# Coherent enhancement from a Gaussian microbunch

A microbunch of $N$ electrons with Gaussian rms length $s$ passes a magnetic radiator. In the forward direction, at wavelength $\lambda$, its mean power is

$$
P = P_1\left[N + N(N-1)\,\exp\!\left(-\frac{4\pi^2 s^2}{\beta^2\lambda^2}\right)\right],
$$

where $P_1$ is the power from one electron at the same wavelength and $\beta c$ is the electron speed ahead of the radiator. Setting $\beta=1$ gives the ultrarelativistic form with exponent $-4\pi^2s^2/\lambda^2$. This page derives the formula, turns it into a bunch-length diagnostic and evaluates one case.

## Premises and conventions

1. **Equal velocities.** Ahead of the radiator all electrons move along $+z$ with the same speed $\beta c$. The Lorentz factor is $\gamma=(1-\beta^2)^{-1/2}$.
2. **One path shape.** The radiator is a static magnetic field of finite length. Over the bunch cross-section it is replaced by its on-axis value, so it depends on $z$ alone.
3. **No mutual influence.** The fields of the electrons, including the emitted radiation, do not alter the trajectories.
4. **Random positions.** In a snapshot ahead of the radiator, electron $j$ sits a distance $z_j$ ahead of the bunch centre. The $z_j$ are independent and share the density
$$
f(z)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-z^2/(2s^2)} .
$$
5. **Forward far field.** The observer is at distance $R$ along $\hat{\mathbf n}=\hat{\mathbf z}$, in the limit of large $R$.
6. **One microbunch per shot.** Shots repeat at rate $\nu$ and are recorded separately. $P$ is the shot-averaged energy per unit solid angle and unit angular frequency, multiplied by $\nu$.

The length $s$ is measured in the laboratory frame at one instant. The wavelength is the vacuum wavelength, so $\omega=2\pi c/\lambda$. Fourier transforms follow

$$
\tilde{\mathbf E}(\omega)=\int_{-\infty}^{\infty}\mathbf E(t)\,e^{i\omega t}\,dt .
$$

## Step 1: each electron sends the same pulse, delayed

Let $\mathbf r_0(t)$ be the path of a reference electron that starts at the bunch centre on the axis. Electron $j$ is ahead by $z_j$, so it reaches any plane ahead of the radiator earlier by $z_j/(\beta c)$. Its delay relative to the reference electron is

$$
t_j=-\frac{z_j}{\beta c}.
$$

The magnetic field is static and does not depend on the transverse position. An electron that enters later, or at a transverse offset $\boldsymbol\rho_j$, therefore follows a shifted copy of the reference path:

$$
\mathbf r_j(t)=\mathbf r_0(t-t_j)+\boldsymbol\rho_j,\qquad \boldsymbol\rho_j\cdot\hat{\mathbf z}=0 .
$$

The delay $t_j$ is set ahead of the radiator and stays the same inside it, even though the longitudinal speed changes there.

The far field of a charge $-e$ with velocity $c\boldsymbol\beta$ is the Liénard–Wiechert radiation field

$$
\mathbf E(t)=-\frac{e}{4\pi\varepsilon_0 cR}\left.\frac{\hat{\mathbf n}\times\left[(\hat{\mathbf n}-\boldsymbol\beta)\times\dot{\boldsymbol\beta}\right]}{(1-\hat{\mathbf n}\cdot\boldsymbol\beta)^3}\right|_{t_r},
\qquad
t=t_r+\frac{R}{c}-\frac{\hat{\mathbf n}\cdot\mathbf r(t_r)}{c}.
$$

Here $t_r$ is the emission time. Insert the path of electron $j$ into the second relation. The transverse offset drops out because $\hat{\mathbf n}\cdot\boldsymbol\rho_j=0$. With $u=t_r-t_j$ the relation becomes

$$
t-t_j=u+\frac{R}{c}-\frac{\hat{\mathbf n}\cdot\mathbf r_0(u)}{c}.
$$

This is the emission-time relation of the reference electron for the observation time $t-t_j$. The velocity and acceleration of electron $j$ at $t_r$ equal those of the reference electron at $u$. Hence

$$
\mathbf E_j(t)=\mathbf E_0(t-t_j).
$$

## Step 2: a delay becomes a phase

Substitute $t=t'+t_j$ in the Fourier integral:

$$
\tilde{\mathbf E}_j(\omega)=\int_{-\infty}^{\infty}\mathbf E_0(t')\,e^{i\omega(t'+t_j)}\,dt'
=e^{i\omega t_j}\,\tilde{\mathbf E}_0(\omega)
=e^{-i\kappa z_j}\,\tilde{\mathbf E}_0(\omega),
$$

with

$$
\kappa=\frac{\omega}{\beta c}=\frac{2\pi}{\beta\lambda}.
$$

The factor $1/\beta$ enters because the electrons carry their spacing past a fixed plane at speed $\beta c$, whereas the light travels at $c$.

Maxwell's equations are linear, so the fields add:

$$
\tilde{\mathbf E}(\omega)=S\,\tilde{\mathbf E}_0(\omega),\qquad S=\sum_{j=1}^{N}e^{-i\kappa z_j}.
$$

## Step 3: from field to power

The energy of a far-field pulse per unit area is $\varepsilon_0c\int|\mathbf E|^2dt$. Parseval's theorem, together with $|\tilde{\mathbf E}(-\omega)|=|\tilde{\mathbf E}(\omega)|$ for a real field, gives

$$
\varepsilon_0c\int_{-\infty}^{\infty}|\mathbf E(t)|^2dt
=\frac{\varepsilon_0c}{\pi}\int_0^\infty|\tilde{\mathbf E}(\omega)|^2d\omega .
$$

An area $R^2d\Omega$ subtends the solid angle $d\Omega$. Multiplication by $R^2$ and by the shot rate therefore yields

$$
P=\nu R^2\,\frac{\varepsilon_0c}{\pi}\left\langle|\tilde{\mathbf E}(\omega)|^2\right\rangle
=P_1\left\langle|S|^2\right\rangle,
\qquad
P_1=\nu R^2\,\frac{\varepsilon_0c}{\pi}|\tilde{\mathbf E}_0(\omega)|^2 .
$$

Angle brackets denote the average over shots. $P_1$ stands outside the average because the single-electron spectrum is the same for every electron. The remaining task is to find $\langle|S|^2\rangle$.

## Step 4: separate single electrons from pairs

Multiply $S$ by its complex conjugate:

$$
|S|^2=\sum_{j=1}^{N}\sum_{l=1}^{N}e^{-i\kappa(z_j-z_l)}
=N+\sum_{j\ne l}e^{-i\kappa(z_j-z_l)} .
$$

The $N$ terms with $j=l$ each equal 1. There are $N(N-1)$ ordered pairs with $j\ne l$. For each such pair, independence lets the average factor:

$$
\left\langle e^{-i\kappa(z_j-z_l)}\right\rangle
=\left\langle e^{-i\kappa z_j}\right\rangle\left\langle e^{+i\kappa z_l}\right\rangle
=F(\kappa)\,F(\kappa)^*=|F(\kappa)|^2,
$$

where the form factor is

$$
F(\kappa)=\int_{-\infty}^{\infty}f(z)\,e^{-i\kappa z}\,dz .
$$

Consequently,

$$
\left\langle|S|^2\right\rangle=N+N(N-1)\,|F(\kappa)|^2 .
$$

This expression uses independence and a common density. The Gaussian shape has not entered yet.

## Step 5: the Gaussian form factor

Differentiate $F$ with respect to $\kappa$:

$$
F'(\kappa)=-i\int_{-\infty}^{\infty}z\,f(z)\,e^{-i\kappa z}\,dz .
$$

The Gaussian satisfies $f'(z)=-z f(z)/s^2$, so $z f=-s^2f'$. Insert this and integrate by parts. The boundary terms vanish because $f\to0$ at both ends:

$$
F'(\kappa)=i s^2\int_{-\infty}^{\infty}f'(z)\,e^{-i\kappa z}\,dz
=i s^2\,(i\kappa)\,F(\kappa)=-s^2\kappa\,F(\kappa).
$$

Normalisation of $f$ gives $F(0)=1$. The solution of this first-order equation is

$$
F(\kappa)=e^{-\kappa^2s^2/2},\qquad |F(\kappa)|^2=e^{-\kappa^2s^2}.
$$

The squaring removes the factor $1/2$ in the exponent. With $\kappa=2\pi/(\beta\lambda)$,

$$
\boxed{\,P=P_1\left[N+N(N-1)\exp\!\left(-\frac{4\pi^2s^2}{\beta^2\lambda^2}\right)\right]\,}
$$

A shift of the whole bunch by $\Delta z$ multiplies $S$ by $e^{-i\kappa\Delta z}$ and leaves $|S|^2$ unchanged. Arrival-time jitter of the bunch as a whole therefore does not alter $P$.

## Step 6: the ultrarelativistic form

The definition of $\gamma$ gives

$$
\frac{1}{\beta^2}-1=\frac{1}{\gamma^2-1}.
$$

The form factor can then be written as

$$
|F|^2=\exp\!\left(-\frac{4\pi^2s^2}{\lambda^2}\right)
\exp\!\left(-\frac{4\pi^2s^2}{\lambda^2(\gamma^2-1)}\right).
$$

At fixed $s/\lambda$ the second factor tends to 1 as $\gamma\to\infty$, which leaves the form with $\beta=1$. Alternatively, let $\sigma_t=s/(\beta c)$ be the rms arrival time. Then $|F|^2=e^{-\omega^2\sigma_t^2}$ for any $\beta$ between 0 and 1.

## Checks and interpretation

**One electron.** For $N=1$ the pair term vanishes and $P=P_1$.

**Short bunch.** For $\kappa s\to0$ all phases agree, and $P\to N^2P_1$.

**Long bunch.** For $\kappa s\to\infty$ the pair average vanishes, and $P\to NP_1$.

**Two electrons.** Here $|S|^2=2+2\cos[\kappa(z_1-z_2)]$. The difference $z_1-z_2$ is Gaussian with variance $2s^2$, so its cosine averages to $e^{-\kappa^2(2s^2)/2}=e^{-\kappa^2s^2}$. The result is $2+2e^{-\kappa^2s^2}$, in agreement with the boxed formula.

**Mean field and noise.** The mean of $S$ is $NF$. Regrouping the result gives

$$
\left\langle|S|^2\right\rangle=N^2|F|^2+N\left(1-|F|^2\right).
$$

The first term is the power of the mean field. The second is the power of the field fluctuations caused by random electron positions. The term proportional to $N$ in the boxed formula thus counts self-terms, and part of it belongs to the mean field.

**Fluctuating electron number.** Suppose $N$ varies from shot to shot with a Poisson distribution of mean $\bar N$, independently of the positions. Then

$$
\langle N(N-1)\rangle=\sum_{n=2}^{\infty}n(n-1)\frac{\bar N^n e^{-\bar N}}{n!}
=\bar N^2e^{-\bar N}\sum_{m=0}^{\infty}\frac{\bar N^m}{m!}=\bar N^2 ,
$$

and the mean power becomes $P_1(\bar N+\bar N^2|F|^2)$.

## Use as a bunch-length diagnostic

Define the enhancement over $N$ electrons that radiate incoherently:

$$
G=\frac{P}{NP_1}=1+(N-1)e^{-\kappa^2s^2}.
$$

For $N\ge2$ and $1<G\le N$, solving for $s$ gives

$$
s=\frac{\beta\lambda}{2\pi}\sqrt{\ln\frac{N-1}{G-1}} .
$$

To find how a reading error propagates, take the logarithm of $G-1$ and differentiate at fixed $N$, $\beta$ and $\lambda$:

$$
\frac{\delta(G-1)}{G-1}=-2\kappa^2s^2\,\frac{\delta s}{s}
\quad\Longrightarrow\quad
\left|\frac{\delta s}{s}\right|=\frac{1}{2\kappa^2s^2}\left|\frac{\delta(G-1)}{G-1}\right| .
$$

This relation is first order in the errors. When $2\kappa^2s^2<1$, the relative error in length exceeds the relative error in $G-1$.

The pair term equals the self-term when $(N-1)e^{-\kappa^2s^2}=1$. For $N>2$ this defines the crossover length

$$
s_\times=\frac{\beta\lambda}{2\pi}\sqrt{\ln(N-1)} .
$$

Bunches shorter than $s_\times$ have the larger pair term, and longer bunches have the larger self-term.

## Numerical illustration

Consider diagnostic radiation at 1064 nm from microbunches with $s$ = 50 nm. The model uses an assumed electron number $N$ = 10000 per microbunch and an assumed Lorentz factor $\gamma$ = 200.

| Quantity | Value |
|---|---|
| Phase spread $\kappa s$ | 0.295 rad |
| Form factor $\lvert F\rvert^2=e^{-\kappa^2s^2}$ | 0.9165 |
| Enhancement $G=P/(NP_1)$ | 9165 |
| Total power ratio $P/P_1$ | 9.165 × 10⁷ |
| Crossover length $s_\times$ | 514 nm |

The microbunch is shorter than the crossover length, so the pair term exceeds the self-term. The power reaches a fraction 0.9165 of the fully coherent value $N^2P_1$. Replacing $\beta$ by 1 would raise $|F|^2$ by a relative amount of 2.2 × 10⁻⁶.

Now let the reading of $G-1$ carry an error of 1 %. The inferred length then has an error of 5.7 %, because the phase spread is small and the form factor responds weakly to $s$.

The same microbunch behaves differently at an EUV wavelength of 13.5 nm. With the same $N$ and $\gamma$, the crossover length there is 6.52 nm, which is shorter than the bunch, so the self-term exceeds the pair term. Since $|F|^2$ depends on $s/\lambda$ at fixed $\beta$, matching the form factor found at the diagnostic wavelength would require an rms length of 0.634 nm. Strong coherent enhancement at the diagnostic wavelength therefore does not establish coherent enhancement at the EUV wavelength.

Step 5 gives the power from which the enhancement $G$ is plotted here against the rms length $s$ at 1064 nm and 13.5 nm, with $N$ = 10000 and $\gamma$ = 200 held fixed. Each curve falls from $G\approx N$ for short bunches to $G\approx1$ for long ones, and it crosses $G=2$ at its crossover length $s_\times$. At $s$ = 50 nm the curve for the diagnostic wavelength is still near its upper plateau, while the EUV curve has already reached the incoherent level.

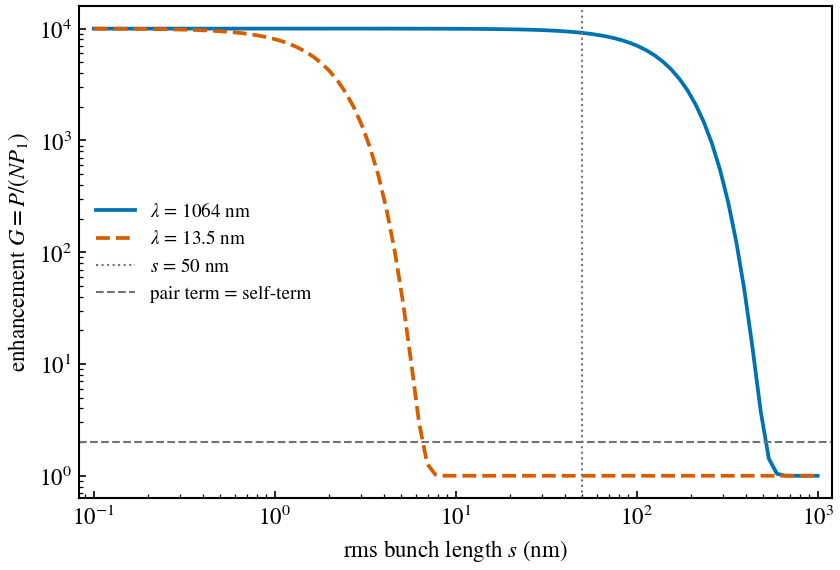

